\section*{How much cooler must a hundredfold longer ALD exposure be?}

I dose an alkylamide zirconium precursor for 1 s on a flat wafer and want to dose it for 100 s to coat a deep trench. Suppose that the adsorbed precursor decomposes at a first-order rate $A\,e^{-E/RT}$ and that I tolerate a decomposed fraction of 1.0\% at the end of the exposure. How far does the upper temperature limit fall? Is there a very small model in which I can see the answer exactly, including the fact that the bottom of the trench fills later than its mouth?

\subsection*{Answer}

The reciprocal of the limiting temperature rises linearly with the logarithm of the exposure time. One adsorption site with two states shows this, and a second site adds the trench.

\textbf{Premises.} The temperature $T$ is absolute and constant, $E>0$ is a molar energy, and $R$ is the gas constant. $A$ and $E$ do not depend on $T$. Decomposition is irreversible, sites are independent, and nothing desorbs. Adsorption counts as self-limiting while the decomposed fraction stays below a tolerance $q$, with $0<q<1$.

\textbf{One site.} Let $p_1$ and $p_2$ be the probabilities that the adsorbate is intact or decomposed. With $k=A\,e^{-E/RT}$,
\begin{equation}
\frac{d}{dt}\begin{pmatrix}p_1\\p_2\end{pmatrix}
=M\begin{pmatrix}p_1\\p_2\end{pmatrix},\qquad
M=\begin{pmatrix}-k&0\\k&0\end{pmatrix}.
\end{equation}
Since $M^2=-kM$, the exponential series sums to
\begin{equation}
e^{Mt}=1+\frac{1-e^{-kt}}{k}\,M .
\end{equation}
A site filled with intact precursor at time zero therefore has $p_2(t)=1-e^{-kt}$. The requirement $p_2(t)<q$ becomes
\begin{equation}
A t\,e^{-E/RT}<\lambda,\qquad \lambda=-\ln(1-q).
\end{equation}
If $At>\lambda$, taking logarithms gives
\begin{equation}
T<T_{\max}(t)=\frac{E}{R\,\ln(At/\lambda)} .
\end{equation}
If $At\le\lambda$, the requirement holds at every finite temperature, because $e^{-E/RT}<1$.

\textbf{Effect of a longer exposure.} For two exposures $t_1$ and $t_2$ that both exceed $\lambda/A$,
\begin{equation}
\frac{1}{T_{\max}(t_2)}-\frac{1}{T_{\max}(t_1)}=\frac{R}{E}\ln\frac{t_2}{t_1},
\qquad
\frac{dT_{\max}}{d\ln t}=-\frac{R\,T_{\max}^2}{E}.
\end{equation}
The prefactor and the tolerance cancel from the difference of reciprocals. The temperature itself is not linear in $\ln t$: its slope shrinks in magnitude as $T_{\max}$ falls.

\textbf{Numbers.} For a model adsorbate I take an assumed $E$ of 160 kJ/mol and an assumed $A$ of 10 ps$^{-1}$. These are not measured values for a particular zirconium compound, so the temperatures below belong to the model.

\begin{center}
\begin{tabular}{cc}
Exposure (s) & $T_{\max}$ (K)\\
\hline
1 & 557.2\\
100 & 491.7
\end{tabular}
\end{center}

The limit drops by 65.6 K. If you instead kept the short-exposure limit temperature during the long exposure, the decomposed fraction would be
\begin{equation}
p_2(t_2)=1-(1-q)^{t_2/t_1},
\end{equation}
which is 63.4\%.

\textbf{Two sites: a minimal trench.} Let the mouth site fill at time zero and the bottom site at an assumed time $t/2$, where $t$ is the whole exposure. At the end, the adsorbates have ages $t$ and $t/2$, so
\begin{equation}
p_{\mathrm{mouth}}=1-e^{-kt},\qquad p_{\mathrm{bottom}}=1-e^{-kt/2}.
\end{equation}
At $T=T_{\max}(t)$ these equal $q$ and $1-\sqrt{1-q}$, or 1.0\% and 0.501\%. The mouth sets the limit, although the bottom is the reason for the long exposure.

If you require only that the average over both sites stay below $q$, put $x=e^{-kt/2}$. At the limit, $x^2+x=2(1-q)$, whose positive root is
\begin{equation}
x=\frac{\sqrt{9-8q}-1}{2}.
\end{equation}
Then $kt=-2\ln x$, and for $At>-2\ln x$ the average criterion gives
\begin{equation}
T_{\mathrm{av}}=\frac{E}{R\,\ln\!\left[At/(-2\ln x)\right]} .
\end{equation}
For the 100 s exposure this is 495.3 K, which is 3.6 K above the limit that protects each site.

The upper temperature limit is plotted against the exposure time $t$ for both criteria, with $E$ = 160 kJ/mol, $A$ = 10 ps$^{-1}$ and $q$ = 1.0\% held fixed and the bottom site filled at $t/2$. Both limits fall as the exposure grows from 1 s to 100 s, and the gap between them stays small beside that fall.

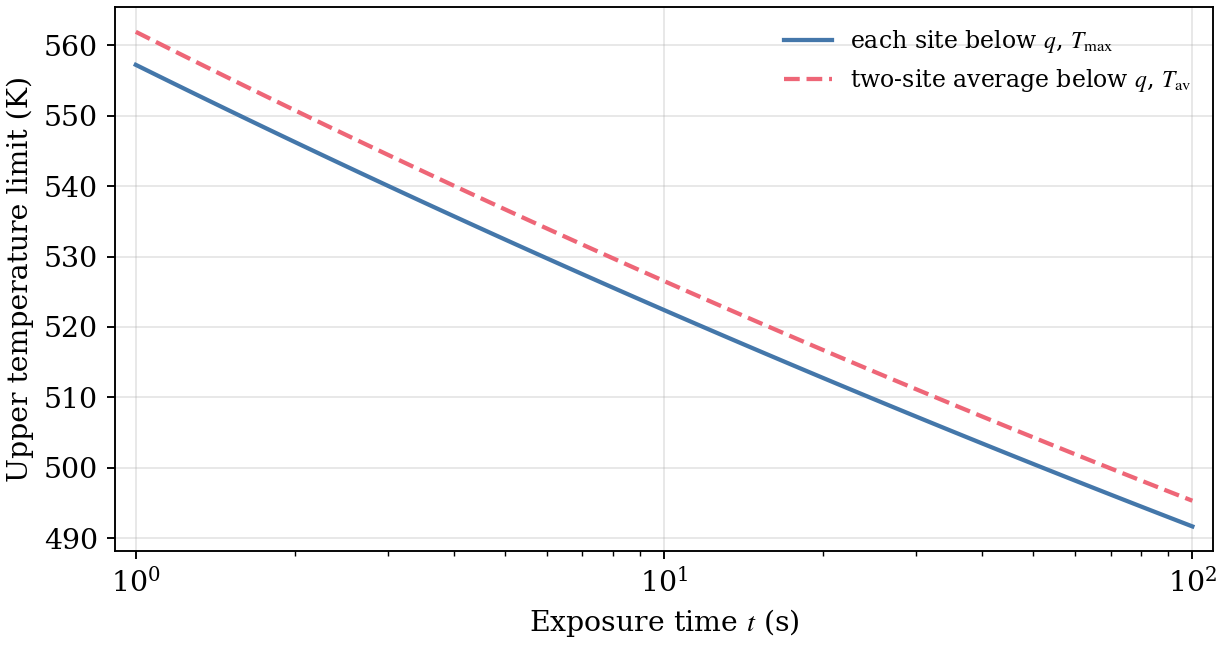

\textbf{Comparison with the general statement.} Take any number of sites, with site $i$ filled at time $s_i$, where $0\le s_i\le t$. Its decomposed probability at the end is
\begin{equation}
1-e^{-k(t-s_i)}\le 1-e^{-kt}.
\end{equation}
Thus $T<T_{\max}(t)$ protects every site, whatever the filling sequence. If at least one site fills at time zero, the condition is also necessary for protecting every site. The one-site model gives this same bound, and in the two-site trench the mouth attains it. For your process, insert the full exposure time in $T_{\max}$, not the time for which the trench bottom has been covered.